Concentration ripple from pulsed liquid injection: limits and scaling

Model and conventions
- Triethylborate is injected in pulses to supply boron for doped glass. Vaporisation is taken as complete and immediate, so the vapour enters the mixer as rectangular pulses: concentration c₀ for a time dT, zero for (1−d)T. Here T is the period and d the duty, 0 < d < 1.
- The mixer is ideally stirred and free of reaction and wall uptake. Pressure p, gas temperature T_g and total molar flow ṅ are constant; the carrier is trimmed to offset the vapour.
- For an ideal gas in volume V the time constant is τ = pV/(ṅR_gT_g), with R_g the gas constant.
- Balance: τ dc/dt = c_in − c.
- Ripple r = (c_max − c_min)/c_mean, in the periodic state.

Dimensional analysis
c₀ alone sets the concentration scale; T and τ are the two times. Hence r depends on x = T/τ and d alone. V, p, ṅ and T_g enter through τ.

Periodic solution
Put a = e^(−dx), b = e^(−(1−d)x), so ab = e^(−x).
- Pulse on: c_max = c₀(1−a) + a c_min.
- Pulse off: c_min = b c_max.
- Together: c_max = c₀(1−a)/(1−ab).
- Integrating the balance over a period removes dc/dt, so c_mean = d c₀.

Result:
r = (1−a)(1−b)/[d(1−ab)]
  = 2 sinh(dx/2) sinh((1−d)x/2)/[d sinh(x/2)].

Short periods, x → 0 at fixed d
Use sinh u = u(1 + u²/6 + …). The bracket gains x²[d² + (1−d)² − 1]/24 = −d(1−d)x²/12. Thus
r = (1−d)x[1 − d(1−d)x²/12 + …].
The limiting law is r ≈ (1−d)T/τ. It becomes T/τ if d → 0 as well.
Scaling: r ∝ T ṅ T_g/(pV). In this law, doubling p at fixed ṅ halves the ripple.

Long periods, x → ∞ at fixed d
Rearranged without approximation:
d r = 1 − (a + b − 2ab)/(1−ab).
Both a and b vanish, so
r = (1/d)[1 − e^(−dx) − e^(−(1−d)x) + …].
For d < 1/2 the first exponential is the leading correction; for d > 1/2 the second; at d = 1/2 they are equal and add. The mixer then fills to c₀ and empties to zero in each period.

Two bounds
- a + b − 2ab = a(1−b) + b(1−a) > 0, so r < 1/d.
- Let f(u) = ln(sinh u/u). Then f(0) = 0 and f″ = 1/u² − 1/sinh²u > 0. Convexity gives f(du) + f((1−d)u) < f(u). With u = x/2 this means r < (1−d)x.
Both limiting laws therefore overestimate r at every finite x.

Small duty, d → 0 at fixed x
Product formula for the sinh terms:
d r = sinh(dx) − coth(x/2)[cosh(dx) − 1].
Expanding in d:
r = x[1 − (dx/2) coth(x/2) + …].
Each pulse acts as an instantaneous dose.

Duty near one, s = 1−d → 0 at fixed x
d r is unchanged when d and s are exchanged. Dividing by d = 1−s gives
r = s x[1 + s − (sx/2) coth(x/2) + …].
The ripple is now a brief dip, proportional to the gap sT.

Crossovers
- In x: (1−d)x = 1/d gives x* = 1/[d(1−d)].
- In period: T* = τ/[d(1−d)]. In time constant: τ* = d(1−d)T.
- In duty, for x ≫ 1: the small-duty law x meets 1/d at d = 1/x; the short-gap law sx meets the saturated value 1 at s ≈ 1/x.
- For x ≪ 1 there is no crossover in d: the relative correction d(1−d)x²/12 is at most x²/48, and r ≈ (1−d)x holds for all d.

Numbers for the injection model
Duty d = 0.2. Assumed mixer: V = 1000 cm³, p = 25000 Pa, T_g = 400 K, ṅ = 0.003 mol/s. Then τ = 2.51 s.

Crossover: x* = 6.25, T* = 15.7 s. There r is 0.710 of the common value 1/d = 5.0 of the two limiting laws.

Period T is varied at fixed duty d = 0.2 and time constant τ = 2.51 s, and the ripple r is plotted with its two limiting laws on logarithmic axes. The full result follows the short-period law at small T, bends away below both laws around T*, and levels off at 1/d.

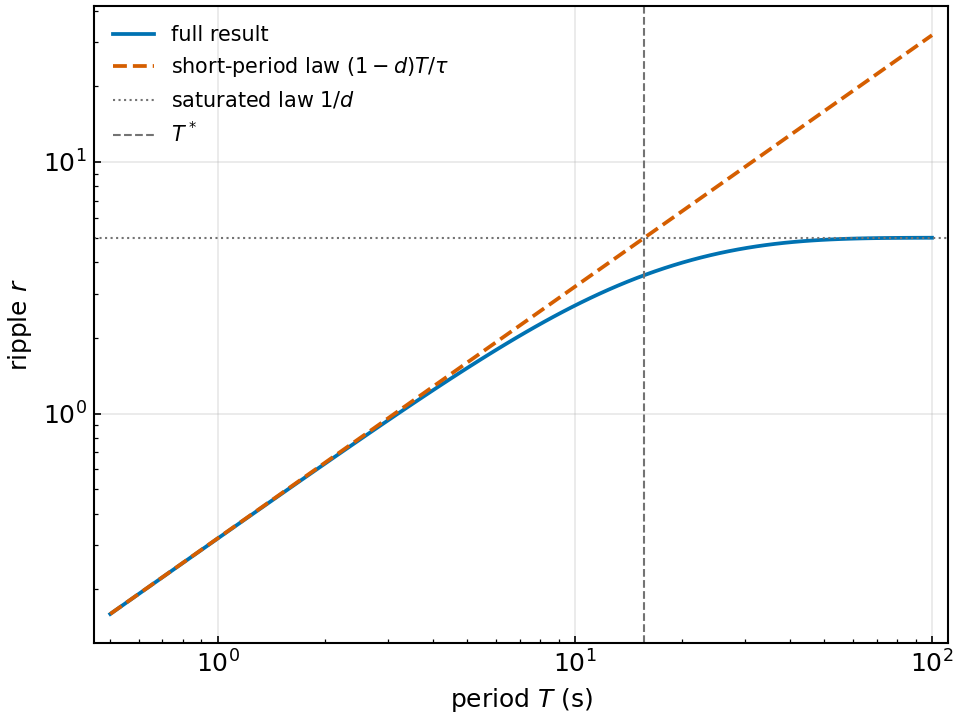

Three periods:
- T = 0.5 s: x = 0.200, r = 0.160; short-period law 0.160.
- T = 5 s: x = 2.00, r = 1.52; short-period law 1.60.
- T = 50 s: x = 20.0, r = 4.91; saturated law 5.

The first two lie below x*, the third above. At T = 0.5 s the leading relative correction is −5.3 × 10⁻⁴.

Pressure crossover at T = 0.5 s, other inputs fixed: p* = d(1−d)TṅR_gT_g/V = 798 Pa. The assumed pressure lies above it, on the smoothing side.

Design: for a ripple below r_t, the bound r < (1−d)T/τ makes T ≤ r_tτ/(1−d) sufficient. With r_t = 0.02, T = 62.6 ms meets the target.